Diamagnetism from the magnetic response of X: limits and scaling

1. Magnetic balance

A particle of mass m and charge q moves in a potential energy V and a static vector potential A with ∇·A = 0. SI units are used, the rest energy is subtracted, σ denotes the Pauli matrices and Π = p − qA. The Dirac equation for the upper and lower two-spinors φ and χ is

Vφ + c σ·Π χ = Eφ,
c σ·Π φ + (V − 2mc²)χ = Eχ.   (1)

Its Hamiltonian is H₀ + W with W = −qc α·A, where α has σ in both off-diagonal blocks. Exact two-component (X2C) theory writes χ = Xφ for all states of the positive-energy branch. Substitution in (1) gives

c σ·Π + (V − 2mc²)X = XV + X c σ·Π X.   (2)

With the normalisation R = (1 + X†X)^(−1/2), the two-component Hamiltonian is

h = R[V + c σ·Π X + X† c σ·Π + X†(V − 2mc²)X]R.   (3)

Expand X = X₀ + X₁ + … in powers of A. For c → ∞ at fixed Π and V, the leading terms of (2) are c σ·Π = 2mc²X, so

X₀ → σ·p/(2mc),   X₁ → −q σ·A/(2mc).   (4)

The second relation is called magnetic balance. For any X of order 1/c, R tends to 1 and X†VX to 0. Completing the square in (3) then gives

h → V + (σ·Π)²/(2m) − 2mc² D†D,   D = X − σ·Π/(2mc).   (5)

With X₁ included, D vanishes and h is the Pauli Hamiltonian, which contains the diamagnetic term q²A²/(2m). Call h frozen when X and R keep their field-free values X₀ and R₀. Then D = −X₁, and the last term of (5) is −q²A²/(2m), which cancels the diamagnetic term. At any c the frozen form of (3) is linear in A.

2. The negative-energy sum

Let g be a positive-energy eigenstate of H₀ that W does not couple to a degenerate partner. Its second-order energy is E₊ + E₋, with

E₊ = Σ_k |W_kg|²/(E_g − E_k),   E₋ = Σ_n |W_ng|²/(E_g − E_n).   (6)

Here k runs over the other positive-energy states and n over the negative-energy states, continua included.

The field-free decoupling transformation U has the block columns (R₀, X₀R₀) and (−X₀†S₀, S₀), where S₀ = (1 + X₀X₀†)^(−1/2). The picture-changed perturbation U†WU has an upper diagonal block W₊₊ and a coupling block

W₊₋ = R₀(w − X₀†wX₀†)S₀,   w = −qc σ·A.

The frozen Hamiltonian is the field-free h plus W₊₊, so its second-order energy is E₊.

To first order the field turns the positive-energy subspace into the span of U(1, Y), with Y_nk = W_nk/(E_k − E_n) for every positive-energy k, including g. The lower block times the inverse of the upper block is the new X:

(X₀R₀ + S₀Y)(R₀ − X₀†S₀Y)⁻¹ = X₀ + S₀⁻¹YR₀⁻¹ + O(Y²).

Hence Y = S₀X₁R₀, and the sum over n becomes an expectation value in the two-component state:

E₋ = ⟨g|W₊₋S₀X₁R₀|g⟩ → ⟨(−qc σ·A)(−q σ·A)⟩/(2mc) = q²⟨A²⟩/(2m).   (7)

The limit is finite because the squared coupling and the gap 2mc² both grow as c².

3. Dimensional analysis

For a hydrogen-like atom with a fixed point nucleus, q = −e and V = −Ze²/(4πε₀r). The field B is uniform along z, and A = ½B × (r − d). The gauge origin d is perpendicular to B and is zero except in Section 6. There are three independent dimensionless groups,

ζ = Ze²/(4πε₀ħc),   β = eBa²/ħ,   δ = d/a,

where a = ħ/(mcζ) is the orbital radius. The energy unit is E_Z = ζ²mc². The ratio of cyclotron energy to rest energy is b = eħB/(m²c²) = ζ²β.

Gauge invariance removes δ from the eigenvalues of (1), which therefore have the form E_Z F(ζ, β). The magnetisability of the ground state at fixed m_j = ±½ is

ξ = −∂²E/∂B² = −(e²a²/m) ∂²F/∂β².

At zero field it equals −2(E₊ + E₋)/B². For ζ → 0 the 1s state has ⟨A²⟩ = B²⟨r²⟩/6 = B²a²/2, and (7) gives the energy and magnetisability scales

E_dia = e²B²a²/(4m) = β²E_Z/4 = (μ_B B)²/E_Z,
ξ₀ = −e²a²/(2m),   (8)

with μ_B = eħ/(2m). Thus ξ₀ scales as Z⁻² and is independent of c. Acting on this state, X₀ and X₁ give vectors of norm ζ/2 and ζβ/√8, which are equal at β = √2.

4. Small and large momentum

For V = 0, equation (2) is solved by

X = σ·Π/[mc(1 + Γ)],   Γ = [1 + (σ·Π)²/(m²c²)]^(1/2),   (9)

and h = mc²(Γ − 1). Take a constant A and a plane wave with η = p/(mc), so that Γ = √(1 + η²) at A = 0. The perturbation conserves momentum and W₊₊ is spin independent, so E₊ = 0. Split A into parts perpendicular and parallel to p. Differentiating (9) and inserting the result in (7) gives

X₁ = −q(σ·A⊥ + σ·A∥/Γ)/[mc(1 + Γ)],
E₋ = (q²/2m)(A⊥²/Γ + A∥²/Γ³).

Averaged over the directions of p, E₋ is q²A²/(2m) times

2/(3Γ) + 1/(3Γ³) = 1 − 5η²/6 + …   for η ≪ 1,
2/(3Γ) + 1/(3Γ³) = 2/(3η) − 1/(4η⁵) + …   for η ≫ 1.

The factor falls to ½ at η = 1.24. Above this crossover the transverse part of X₁ decays as 1/η and the longitudinal part as 1/η², so magnetic balance in the form (4) requires η ≪ 1.

The longitudinal curve is the first to drop below the magnetic-balance value, and it ends up falling as 1/η³ while the transverse curve falls only as 1/η. The figure shows E₋ in units of q²A²/(2m) against η, for V = 0 and a constant A parallel to p, perpendicular to p and averaged over directions. Beyond the crossover at η = 1.24 the average is carried mostly by the transverse part and soon joins its limiting form 2/(3η).

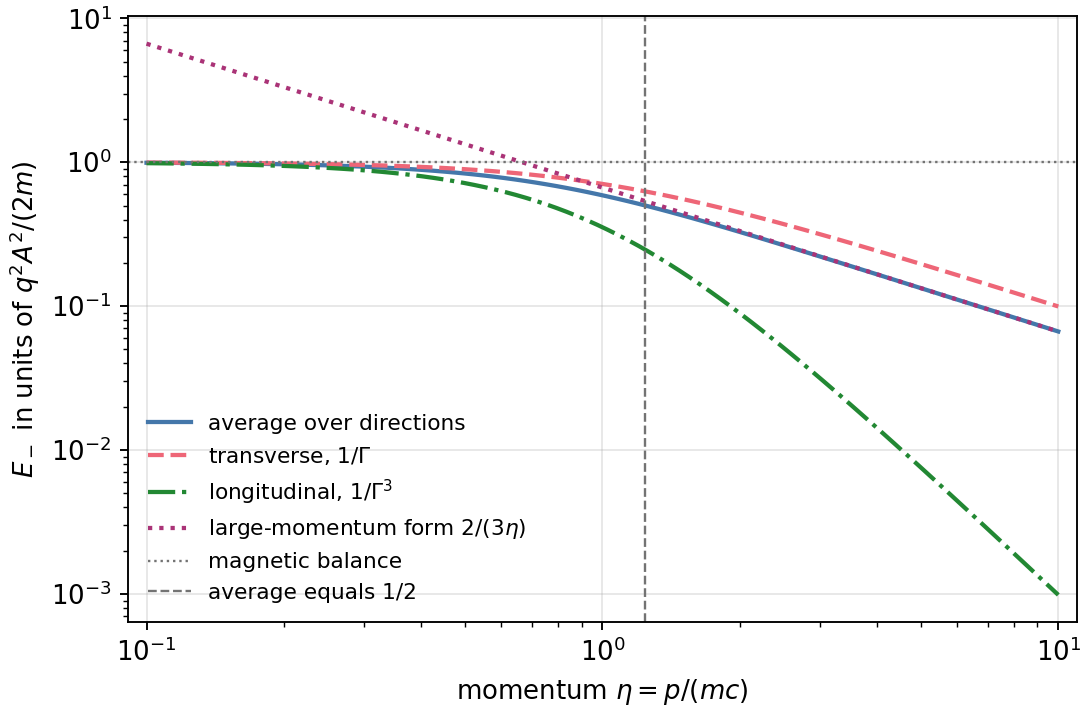

5. Weak and strong Coulomb coupling

For 0 < ζ < 1 the Dirac ground state has E_g = (γ − 1)mc², with γ = √(1 − ζ²), and a spherical density proportional to r^(2γ−2) exp(−2r/a). Hence

⟨r⟩ = (1 + 2γ)a/2,   ⟨r²⟩ = (1 + γ)(1 + 2γ)a²/2.

Breit's g factor gives the first-order energy E⁽¹⁾ = (2/3)(1 + 2γ)m_j μ_B B.

Consider E₊ first. U commutes with total angular momentum and parity, so the two-component ground state is an s spinor. It is therefore an eigenstate of the leading term of W₊₊, which is μ_B B(L_z/ħ + σ_z). The couplings W_kg come from the next term, of order ζ²μ_B B, and the denominators are of order E_Z. By (8), E₊/E_dia = O(ζ⁴). Every denominator in E₊ is negative, so the frozen magnetisability cannot be negative at any ζ.

The correction of order ζ² thus belongs to E₋. It follows from two moments taken over all states ν. Since W² = e²c²A²,

M₀ = Σ_ν |W_νg|² = ⟨W²⟩ = mc²E_dia(1 + γ)(1 + 2γ)/3.   (10)

The term ν = g holds the fraction λ = (E⁽¹⁾)²/M₀ = (1 − γ)(1 + 2γ)/3 of this weight.

For the next moment put K = H₀ + mc² − V, so that K|g⟩ = (γmc² − V)|g⟩. The Dirac algebra gives KW + WK = ec²B(J_z + ħΣ_z/2), where Σ_z has σ_z in both diagonal blocks. Then

M₁ = Σ_ν (E_g − E_ν)|W_νg|² = 2⟨W²(γmc² − V)⟩ − ec²ħB m_j E⁽¹⁾.

The term in ⟨WΣ_z⟩ drops out: Σ_z anticommutes with W, so this mean has no real part, while all other terms are real. Inserting ⟨r⟩, ⟨r²⟩ and E⁽¹⁾ yields

M₁ = m²c⁴E_dia(1 + 2γ)[2γ(1 + γ) + ζ²]/3 = (1 + γ)mc²M₀.   (11)

For ζ ≪ 1 the states k contribute to neither moment at relative order ζ². The negative-energy states then carry the weight M₀(1 − λ) at the mean gap

Δ = (1 + γ)mc²/(1 − λ) = 2mc²(1 + ζ²/4 + …).

The function W|g⟩ varies on the length a, so the gaps spread about Δ by an amount of order E_Z. When 1/(E_g − E_n) is expanded about 1/Δ, the linear term averages to zero and the quadratic term is of relative order ζ⁴. Therefore E₋ = M₀(1 − λ)/Δ through order ζ², and

ξ = ξ₀[1 − (7/12 + 1/2 + 1/4)ζ² + …] = ξ₀(1 − 4ζ²/3 + …).   (12)

The three contributions come, in order, from the contraction of ⟨r²⟩, the weight λ left in the ground state, and the widening of the mean gap.

For strong coupling the same quantities give a bound. The negative continuum ends at −2mc², so every gap is at least (1 + γ)mc², and the weight of these states is at most M₀(1 − λ). For all 0 < ζ < 1,

0 < E₋/E_dia ≤ (1 + 2γ)(1 − λ)/3 = (2 + 3γ + 4γ³)/9.   (13)

As ζ → 1 the bound behaves as 2/9 + γ/3. It passes ½ at ζ = 0.817, so E₋ has dropped to half of E_dia at or before this coupling.

6. Near and distant gauge origin

Take ζ → 0 and d ≠ 0. The vector potential gains a constant part A′ = −½B × d, of magnitude Bd/2. Its cross term in ⟨A²⟩ vanishes by parity, so (7) increases by e²A′²/(2m). The block W₊₊ gains eA′·p/m. The Thomas–Reiche–Kuhn sum rule gives the second-order energy of this term as −e²A′²/(2m). Hence

E₋ = E_dia(1 + δ²/2),   E₊ = −E_dia δ²/2.   (14)

The sum is independent of the origin. The frozen Hamiltonian retains E₊ and predicts

ξ_frozen = |ξ₀|δ²/2.   (15)

This term overtakes the O(ζ⁴) remainder of Section 5 when δ is of order ζ². At δ = √2 the frozen magnetisability has the magnitude of ξ₀ and the opposite sign. For δ ≫ 1 the two sums in (14) cancel up to a fraction 2/δ² of either.

7. Weak and strong magnetic field

Take ζ ≪ 1 and b ≪ 1, and measure lengths in a and energies in E_Z. For L_z = 0, equation (5) with D = 0 consists of the spin energy ±β/2 and the orbital Hamiltonian

T − 1/r,   T = p²/2 + β²ρ²/8,   ρ² = x² + y².

For β ≪ 1 the perturbation is (β²/12)r²(1 − P₂), with P₂ the Legendre polynomial in cos θ. Write the perturbed state as exp(−r)[1 + (β²/12)f]. The first-order equation is

−½∇²f + ∂f/∂r = 3 − r²(1 − P₂).

It is solved by f = f₀ − f₂P₂, with f₀ = −r³/3 − r² and f₂ = −r³/3 − r²/2. The next energy term is (β⁴/144)⟨(r² − 3)f₀ + r²f₂/5⟩. With ⟨rⁿ⟩ = (n + 2)!/2ⁿ⁺¹ this gives

E_orb = −1/2 + β²/4 − 53β⁴/192 + …,
ξ = ξ₀(1 − 53β²/8 + …).   (16)

For β ≫ 1 the energy can be bracketed. The spectrum of T starts at the Landau energy β/2. For 0 < s < 1 split the Hamiltonian into (1 − s)T ≥ (1 − s)β/2 and sT − 1/r ≥ sp²/2 − 1/r ≥ −1/(2s). Choosing s = 1/√β gives the lower bound β/2 − √β.

For an upper bound take the trial function exp(−βρ²/4 − κ|z|) with κ² ≪ β. Its energy is β/2 + κ²/2 − ⟨1/r⟩. The potential acts as 1/|z| between |z| ≈ 1/√β and |z| ≈ 1/κ, so ⟨1/r⟩ = κ[ln(β/κ²) + O(1)]. With κ = ln β,

β/2 − √β ≤ E_orb ≤ β/2 − ½(ln β)²[1 + o(1)].   (17)

The orbital energy thus changes from quadratic to linear growth, and the leading forms β²/4 and β/2 cross at β = 2. By (17) the total spin-down energy stays above −√β. The frozen Hamiltonian keeps the field-free 1s state as an eigenstate and gives −1/2 − β/2, which violates this bound for β > 1.

To follow b through unity, set V = 0 and use (9). In the lowest Landau orbit with p_z = 0 and spin up, (σ·Π)² = 2b m²c². The energy is mc²[√(1 + 2b) − 1], and X has the magnitude

|X| = √(2b)/[1 + √(1 + 2b)].

For b ≪ 1 this is √(b/2)(1 − b/2 + …), whose first term is the value given by (4). For b ≫ 1 it saturates as 1 − 1/√(2b) + …. The crossover, at which |σ·Π| = mc, is b = ½.

8. The hydrogen atom

For Z = 1, with m the electron mass, ζ = 0.00730 and a = 0.0529 nm. Equation (8) gives ξ₀ = −3.94552 × 10⁻²⁹ J/T², or μ₀N_Aξ₀ = −2.99 × 10⁻¹¹ m³/mol. The correction (12) reduces the magnitude by the fraction 7.10 × 10⁻⁵, to ξ = −3.94524 × 10⁻²⁹ J/T².

With the gauge origin on the nucleus, the frozen result is of order ζ⁴|ξ₀|, where ζ⁴ = 2.84 × 10⁻⁹. With the origin displaced by 0.1 nm, beyond the crossover distance √2 a = 0.0748 nm, equation (15) gives the paramagnetic value 7.04 × 10⁻²⁹ J/T². The response X₁ then supplies −1.10 × 10⁻²⁸ J/T², which restores ξ₀.

The field crossovers are as follows.

Crossover | Condition | Scaling of B | B for hydrogen
Corrections in (12) and (16) are equal | 53β²/8 = 4ζ²/3 | Z³ | 769 T
Correction in (16) reaches unity | 53β²/8 = 1 | Z² | 9.13 × 10⁴ T
X₁ matches X₀ on the 1s state | β = √2 | Z² | 3.32 × 10⁵ T
Quadratic and Landau forms cross | β = 2 | Z² | 4.70 × 10⁵ T
X begins to saturate | b = ½ | Z⁰ | 2.21 × 10⁹ T

A field of 10 T has β = 4.25 × 10⁻⁵ and b = 2.27 × 10⁻⁹ and lies below all five crossovers. The first-order energy has the magnitude 0.579 meV, and the field correction in (16) is the fraction 1.20 × 10⁻⁸. On the ground state X₀ has the norm 0.00365 and X₁ the norm 1.10 × 10⁻⁷. The square of the latter, multiplied by the gap 2mc² as in (5), is the diamagnetic energy E_dia = 1.23 × 10⁻⁸ eV that the frozen Hamiltonian omits.